# Appendix. Unitary block-diagonalisation and the renormalisation operator

## A.1 Premises and conventions

In the standard representation, with the rest energy subtracted, the Dirac Hamiltonian of an electron of mass $m$ and potential energy $V$ is

$$
h=c\,\boldsymbol\alpha\cdot\mathbf p+(\beta-1)mc^2+V=\begin{pmatrix}V&c\,\boldsymbol\sigma\cdot\mathbf p\\ c\,\boldsymbol\sigma\cdot\mathbf p&V-2mc^2\end{pmatrix}.\tag{A1}
$$

Here $c$ is the speed of light, $\mathbf p$ the momentum and $\boldsymbol\sigma$ the vector of Pauli matrices. The matrix $\boldsymbol\alpha$ has $\boldsymbol\sigma$ in both off-diagonal blocks, and $\beta=\mathrm{diag}(1,-1)$ in block form. The upper half $\psi_L$ of a state $\psi$ is called its large component and the lower half $\psi_S$ its small component. The derivation rests on three premises.

**P1.** The state space is the orthogonal sum of a large-component space of finite dimension $n_1$ and a small-component space of finite dimension $n_2$, each with an orthonormal basis. This covers (A1) represented in finite orthonormal basis sets. It also covers a free electron of given momentum, for which $n_1=n_2=2$.

**P2.** The Hamiltonian is Hermitian:

$$
h=\begin{pmatrix}h_{11}&h_{12}\\h_{21}&h_{22}\end{pmatrix},\qquad h_{11}^\dagger=h_{11},\quad h_{22}^\dagger=h_{22},\quad h_{21}=h_{12}^\dagger .\tag{A2}
$$

**P3.** There is a real number $\lambda$ such that $h_{11}-\lambda$ is positive definite and $h_{22}-\lambda$ is negative definite.

Sections A.2 to A.5 use P1 and P2. Premise P3 enters in Section A.6, where it ensures that a decoupling exists and selects one. A power of a positive definite matrix is formed by keeping its eigenvectors and taking the positive value of that power of each eigenvalue. A unitary matrix $U$ transforms states as $\psi\to U^\dagger\psi$ and operators as $h\to U^\dagger hU$.

## A.2 The renormalisation operators

Let $X$ be an arbitrary $n_2\times n_1$ matrix. The states whose components are related by $\psi_S=X\psi_L$ form a subspace $\mathcal G$ of dimension $n_1$. A state with components $(w,v)$ is orthogonal to $(u,Xu)$ for every $u$ if and only if $w+X^\dagger v=0$. The subspace $\mathcal G$ and its orthogonal complement therefore consist of the vectors

$$
\begin{pmatrix}u\\Xu\end{pmatrix}\in\mathcal G,\qquad\begin{pmatrix}-X^\dagger v\\v\end{pmatrix}\in\mathcal G^\perp .\tag{A3}
$$

Their squared norms are $u^\dagger S_+u$ and $v^\dagger S_-v$, with the metrics

$$
S_+=1+X^\dagger X,\qquad S_-=1+XX^\dagger .\tag{A4}
$$

Both metrics are Hermitian. Since $u^\dagger S_+u=\|u\|^2+\|Xu\|^2\ge\|u\|^2$, and likewise for $S_-$, none of their eigenvalues lies below 1. The **renormalisation operators**

$$
R_+=(1+X^\dagger X)^{-1/2},\qquad R_-=(1+XX^\dagger)^{-1/2}\tag{A5}
$$

thus exist for every $X$. They are Hermitian and invertible, with eigenvalues in the interval $(0,1]$. Each has the eigenvectors of its own metric, so that

$$
R_\pm S_\pm R_\pm=1,\qquad R_\pm S_\pm=R_\pm^{-1}.\tag{A6}
$$

If $u=R_+\phi$ is inserted in (A3), the squared norm of the full state becomes $\phi^\dagger R_+S_+R_+\phi=\phi^\dagger\phi$. The operator $R_+$ therefore rescales the large component so that $\phi$ carries the norm of both components together.

## A.3 Unitarity

Place the two families (A3) side by side in a matrix $T$, and renormalise each block column:

$$
T=\begin{pmatrix}1&-X^\dagger\\X&1\end{pmatrix},\qquad D=\begin{pmatrix}R_+&0\\0&R_-\end{pmatrix},
$$

$$
U=TD=\begin{pmatrix}R_+&-X^\dagger R_-\\XR_+&R_-\end{pmatrix}.\tag{A7}
$$

In the product $T^\dagger T$ the off-diagonal blocks cancel:

$$
T^\dagger T=\begin{pmatrix}1&X^\dagger\\-X&1\end{pmatrix}\begin{pmatrix}1&-X^\dagger\\X&1\end{pmatrix}=\begin{pmatrix}S_+&0\\0&S_-\end{pmatrix}.\tag{A8}
$$

With $D^\dagger=D$ and (A6) it follows that $U^\dagger U=DT^\dagger TD=1$. By P1, $U$ is a finite square matrix, so its left inverse is also its right inverse and $UU^\dagger=1$. The Hamiltonian has not entered this argument: **$U$ is unitary for every $X$.**

## A.4 The Riccati equation

The transformed Hamiltonian is $U^\dagger hU=D\,(T^\dagger hT)\,D$. The first multiplication gives

$$
hT=\begin{pmatrix}L_+&h_{12}-h_{11}X^\dagger\\h_{21}+h_{22}X&L_-\end{pmatrix},\tag{A9}
$$

where

$$
L_+=h_{11}+h_{12}X,\qquad L_-=h_{22}-h_{21}X^\dagger .\tag{A10}
$$

Multiplication from the left by $T^\dagger$ adds $X^\dagger$ times the second block row to the first, and subtracts $X$ times the original first block row from the second. The result is

$$
T^\dagger hT=\begin{pmatrix}N_+&\Omega^\dagger\\\Omega&N_-\end{pmatrix},\tag{A11}
$$

with

$$
\begin{aligned}
N_+&=h_{11}+h_{12}X+X^\dagger h_{21}+X^\dagger h_{22}X,\\
N_-&=h_{22}-h_{21}X^\dagger-Xh_{12}+Xh_{11}X^\dagger,\\
\Omega&=h_{21}+h_{22}X-Xh_{11}-Xh_{12}X .
\end{aligned}\tag{A12}
$$

The upper right block comes out as $h_{12}-h_{11}X^\dagger+X^\dagger h_{22}-X^\dagger h_{21}X^\dagger$, which equals $\Omega^\dagger$ by P2. The same premise makes $N_+$ and $N_-$ Hermitian. Attaching the factors $D$ yields, for arbitrary $X$,

$$
U^\dagger hU=\begin{pmatrix}R_+N_+R_+&R_+\Omega^\dagger R_-\\R_-\Omega R_+&R_-N_-R_-\end{pmatrix}.\tag{A13}
$$

If $\Omega=0$, both off-diagonal blocks vanish. Conversely, if $R_-\Omega R_+=0$, multiplication by $R_-^{-1}$ from the left and by $R_+^{-1}$ from the right gives $\Omega=0$. Hence **$U$ block-diagonalises $h$ if and only if $X$ solves the Riccati equation**

$$
h_{21}+h_{22}X=X\,(h_{11}+h_{12}X).\tag{A14}
$$

By the first block column of (A9), $h$ maps $(u,Xu)$ to a vector with large component $L_+u$ and small component $(h_{21}+h_{22}X)u$. Equation (A14) states that this image again lies in $\mathcal G$. The Riccati equation is thus the condition that $\mathcal G$ be an invariant subspace of $h$.

## A.5 The two forms of the decoupled Hamiltonian

The definition of $\Omega$ and its adjoint can be rearranged as

$$
h_{21}+h_{22}X=XL_++\Omega,\qquad h_{12}-h_{11}X^\dagger=-X^\dagger L_-+\Omega^\dagger .
$$

Inserting these expressions in (A12) gives

$$
\begin{aligned}
N_+&=L_++X^\dagger(h_{21}+h_{22}X)=S_+L_++X^\dagger\Omega,\\
N_-&=L_--X(h_{12}-h_{11}X^\dagger)=S_-L_--X\Omega^\dagger .
\end{aligned}\tag{A15}
$$

Multiply the first line by $R_+$ on both sides and use $R_+S_+=R_+^{-1}$. Still for arbitrary $X$,

$$
R_+N_+R_+=R_+^{-1}L_+R_++R_+X^\dagger\Omega R_+ .\tag{A16}
$$

For a solution of the Riccati equation the last term vanishes, and so does the corresponding term in the second line of (A15). Then $U^\dagger hU=\mathrm{diag}(h_+,h_-)$, with

$$
\boxed{\begin{aligned}h_+&=R_+\left(h_{11}+h_{12}X+X^\dagger h_{21}+X^\dagger h_{22}X\right)R_+\\&=R_+^{-1}\left(h_{11}+h_{12}X\right)R_+\end{aligned}}\tag{A17}
$$

and

$$
h_-=R_-N_-R_-=R_-^{-1}\left(h_{22}-h_{21}X^\dagger\right)R_- .\tag{A18}
$$

The first, symmetric form of (A17) shows that $h_+$ is Hermitian. The second, short form shows that it is similar to $L_+$, which therefore has the same real eigenvalues. Because $N_+=S_+L_+$ is Hermitian, $S_+L_+=L_+^\dagger S_+$. Thus $L_+$ is self-adjoint with respect to the metric $S_+$, and it is Hermitian in the ordinary sense if and only if it commutes with $S_+$.

With $\psi_L=R_+\phi$, the two forms of (A17) make three eigenvalue problems equivalent:

$$
h_+\phi=\varepsilon\phi\iff L_+\psi_L=\varepsilon\psi_L\iff N_+\psi_L=\varepsilon S_+\psi_L .\tag{A19}
$$

The second follows from the first on multiplication by $R_+$, and the third from the second on multiplication by $S_+$. Both steps are reversible. The corresponding eigenvector of $h$ is

$$
\psi=U\begin{pmatrix}\phi\\0\end{pmatrix}=\begin{pmatrix}R_+\phi\\XR_+\phi\end{pmatrix},\qquad\phi=R_+^{-1}\psi_L .\tag{A20}
$$

A unitary transformation preserves the spectrum, so the eigenvalues of $h_+$ and $h_-$ together are those of $h$, with their multiplicities. In this sense the two-component Hamiltonian $h_+$ is exact: it reproduces $n_1$ eigenvalues of the matrix $h$, and (A20) recovers their eigenvectors.

## A.6 Existence and choice of the solution

Take $n_1$ orthonormal eigenvectors of $h$. Collect their large components as the columns of an $n_1\times n_1$ matrix $A$, their small components in an $n_2\times n_1$ matrix $B$, and their eigenvalues in a diagonal matrix $\Lambda$. The eigenvalue equations read

$$
h_{11}A+h_{12}B=A\Lambda,\qquad h_{21}A+h_{22}B=B\Lambda .\tag{A21}
$$

Suppose that $A$ is invertible, and set

$$
X=BA^{-1}.\tag{A22}
$$

Multiplied from the right by $A^{-1}$, the first equation in (A21) becomes $L_+=A\Lambda A^{-1}$. The second becomes $h_{21}+h_{22}X=B\Lambda A^{-1}=XL_+$, which is the Riccati equation. Conversely, every solution has the form (A22). Indeed, applying (A20) to an orthonormal eigenbasis of $h_+$, collected in a unitary matrix $C$, gives eigenvectors of $h$ with invertible $A=R_+C$ and with $B=XA$.

Replacing $A$ and $B$ by $AM$ and $BM$, with $M$ invertible, leaves (A22) unchanged. Hence $X$ is fixed by the subspace that the chosen eigenvectors span. Their orthonormality reads $A^\dagger A+B^\dagger B=A^\dagger S_+A=1$, so that $S_+=(AA^\dagger)^{-1}$ and

$$
R_+=(AA^\dagger)^{1/2}.\tag{A23}
$$

The renormalisation operator is therefore the positive factor in the polar decomposition $A=R_+C$ of the matrix of large components.

Premise P3 supplies an invertible $A$. Let $\mathcal E_>$ be spanned by the eigenvectors of $h$ with eigenvalues above $\lambda$, and $\mathcal E_\le$ by the remaining ones. The quadratic form $\psi^\dagger(h-\lambda)\psi$ is positive for nonzero vectors of $\mathcal E_>$ and is not positive on $\mathcal E_\le$.

For a nonzero vector $(0,v)$ the form equals $v^\dagger(h_{22}-\lambda)v<0$, so no such vector lies in $\mathcal E_>$. The map $\psi\mapsto\psi_L$ is therefore injective on $\mathcal E_>$, and $\dim\mathcal E_>\le n_1$. For a nonzero vector $(u,0)$ the form equals $u^\dagger(h_{11}-\lambda)u>0$, and the same reasoning gives $\dim\mathcal E_\le\le n_2$. The two dimensions add up to $n_1+n_2$, so both bounds are attained.

Thus $\mathcal E_>$ has dimension $n_1$, and the large components of a basis of it are linearly independent, which makes $A$ invertible. Any solution whose $h_+$ has its whole spectrum above $\lambda$ must have $\mathcal G=\mathcal E_>$, and this subspace fixes $X$. Under P1 to P3 there is consequently **one and only one solution of the Riccati equation for which all eigenvalues of $h_+$ lie above $\lambda$**. We call it the electronic solution.

## A.7 Remaining freedom and picture change

Let $U'$ be another unitary matrix whose first $n_1$ columns span $\mathcal G$. Its other columns then span $\mathcal G^\perp$, so $U^\dagger U'$ is block-diagonal and unitary:

$$
U'=U\,\mathrm{diag}(W_+,W_-),\qquad h_+'=W_+^\dagger h_+W_+ .\tag{A24}
$$

The diagonal blocks of $U'$ are $R_\pm W_\pm$. If such a block is Hermitian and positive definite, its square equals $R_\pm W_\pm W_\pm^\dagger R_\pm=R_\pm^2$. The positive square root is unique, so $W_\pm=1$. For a given $X$, the matrix (A7) is thus singled out by having positive definite diagonal blocks.

The multiplication that led to the upper left block of (A13) did not use the Riccati equation, so it applies to any operator $O$ with blocks $O_{ij}$. For two states $\psi$ and $\psi'$ of the form (A20),

$$
\psi^\dagger O\psi'=\phi^\dagger O_+\phi',\qquad O_+=R_+\left(O_{11}+O_{12}X+X^\dagger O_{21}+X^\dagger O_{22}X\right)R_+ .\tag{A25}
$$

The replacement of $O_{11}$ by $O_+$ is the picture change. Using the two-component states with the untransformed block $O_{11}$ produces the error $\phi^\dagger(O_{11}-O_+)\phi'$ in the matrix element.

## A.8 The free electron

Set $V=0$ and fix a momentum of magnitude $p>0$ and direction $\hat{\mathbf p}$. The matrix $\sigma_p=\boldsymbol\sigma\cdot\hat{\mathbf p}$ is Hermitian and obeys $\sigma_p^2=1$. The blocks of (A1) are

$$
h_{11}=0,\qquad h_{12}=h_{21}=cp\,\sigma_p,\qquad h_{22}=-2mc^2,
$$

and P3 holds with $\lambda=-mc^2$. Try $X=x\sigma_p$ with a real number $x$. Then $X^\dagger X=XX^\dagger=x^2$, so both renormalisation operators are the same multiple $R$ of the unit matrix. Equations (A5), (A10) and (A12) give

$$
\begin{aligned}
R&=(1+x^2)^{-1/2},&\Omega&=\omega\,\sigma_p,\\
L_+&=cp\,x,&\omega&=cp\,(1-x^2)-2mc^2x,\\
N_+&=2cp\,x-2mc^2x^2,\quad&N_-&=-2mc^2-2cp\,x .
\end{aligned}\tag{A26}
$$

The Riccati equation reduces to the quadratic equation $\omega=0$. With $E=\sqrt{m^2c^4+c^2p^2}$, its roots are $x=(\pm E-mc^2)/(cp)$. Since $R$ commutes with $L_+$, the short form of (A17) gives $h_+=cp\,x=\pm E-mc^2$. The upper sign places the spectrum of $h_+$ above $\lambda$. By the uniqueness shown in Section A.6 it gives the electronic solution, and no more general form of $X$ need be tried.

Using $c^2p^2=(E-mc^2)(E+mc^2)$, we obtain for this solution

$$
x=\frac{cp}{E+mc^2},\qquad 1+x^2=\frac{2E}{E+mc^2},\qquad R=\sqrt{\frac{E+mc^2}{2E}},\tag{A27}
$$

and from (A17) and (A18)

$$
h_+=E-mc^2,\qquad h_-=-2mc^2-cp\,x=-E-mc^2 .\tag{A28}
$$

Define an angle by $\tan\theta=x$ with $0<\theta<\pi/4$. Then $R=\cos\theta$ and $xR=\sin\theta$, and (A27) gives

$$
\sin2\theta=\frac{2x}{1+x^2}=\frac{cp}{E},\qquad\cos2\theta=\frac{1-x^2}{1+x^2}=\frac{mc^2}{E}.\tag{A29}
$$

The matrix $K=\beta\,\boldsymbol\alpha\cdot\hat{\mathbf p}$ has the upper right block $\sigma_p$ and the lower left block $-\sigma_p$, so $K^2=-1$. Equation (A7) therefore becomes

$$
U=\cos\theta-K\sin\theta=e^{-\theta K},\qquad\tan2\theta=\frac{p}{mc}.\tag{A30}
$$

In a normalised state (A20), the large component has the weight $R^2=\cos^2\theta$ and the small component the weight $x^2R^2=\sin^2\theta$.

For the picture change of $\beta$ and of the velocity operator $c\boldsymbol\alpha$, insert their blocks in (A25) and use $\boldsymbol\sigma\sigma_p+\sigma_p\boldsymbol\sigma=2\hat{\mathbf p}$:

$$
\beta_+=R^2(1-x^2)=\frac{mc^2}{E},\qquad(c\boldsymbol\alpha)_+=2cxR^2\,\hat{\mathbf p}=\frac{c^2\mathbf p}{E}.\tag{A31}
$$

The transformed velocity equals the group velocity $\partial E/\partial\mathbf p$. The untransformed upper left blocks are $1$ for $\beta$ and $0$ for the velocity.

## A.9 Numerical illustration: $p=mc$

The electron rest energy is $mc^2$ = 511.0 keV. At $p=mc$ the total energy is $E=\sqrt2\,mc^2$ = 722.7 keV, and the electronic solution has $x=\sqrt2-1$ and $\theta=\pi/8$. The table evaluates (A26) for this solution and for the trial value $x=p/(2mc)$, which is the leading term of (A27) in powers of $p/(mc)$. Energies are in units of $mc^2$.

| Quantity | Electronic solution | Trial value |
|---|---|---|
| $x$ | 0.4142 | 0.5000 |
| $R$ | 0.9239 | 0.8944 |
| Off-diagonal coefficient $R^2\omega$ | 0 | -0.2000 |
| Unrenormalised block $N_+$ | 0.4853 | 0.5000 |
| Symmetric form $R^2N_+$ | 0.4142 | 0.4000 |
| Short form $L_+$ | 0.4142 | 0.5000 |
| Lower block $R^2N_-$ | -2.4142 | -2.4000 |

For the trial value $U$ is unitary, but the off-diagonal blocks remain. The symmetric form minus the short form is then $xR^2\omega$ = -0.1000 $mc^2$, as (A16) requires.

The symmetric form $R^2N_+$ and the short form $L_+$ cross at $x$ = 0.4142, exactly where the off-diagonal coefficient $R^2\omega$ passes through zero. The figure shows these three quantities and the unrenormalised block $N_+$ as functions of $x$ at fixed $p=mc$. The symmetric form has its maximum at the crossing, so at the trial value it falls short of the kinetic energy by only 0.0142 $mc^2$, whereas the short form exceeds it by 0.0858 $mc^2$.

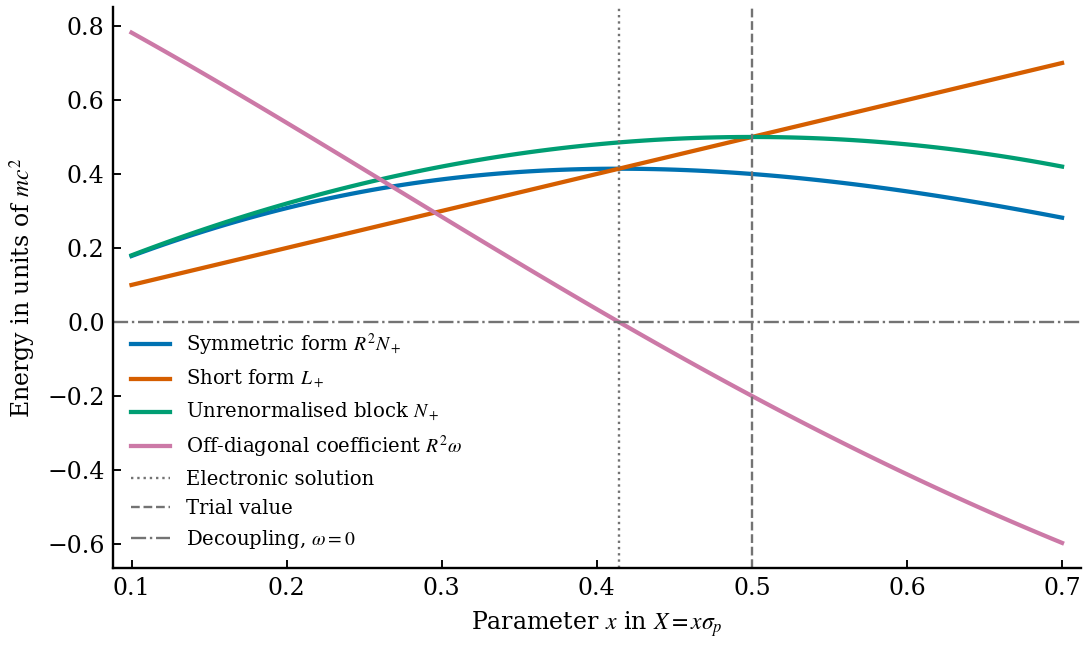

For the electronic solution the two forms agree and give the kinetic energy $h_+$ = 211.7 keV, while $h_-$ = -1233.7 keV. The large and small components have the weights 0.8536 and 0.1464. The picture change (A31) turns the upper left block of $\beta$ from 1 into 0.7071, and that of the velocity along $\hat{\mathbf p}$ from 0 into 0.7071 $c$. Omitting the two factors $R_+$ from the symmetric form would give $N_+$ = 248.0 keV, which exceeds the kinetic energy by the factor $1+x^2$ = 1.1716, the metric that the renormalisation operator removes.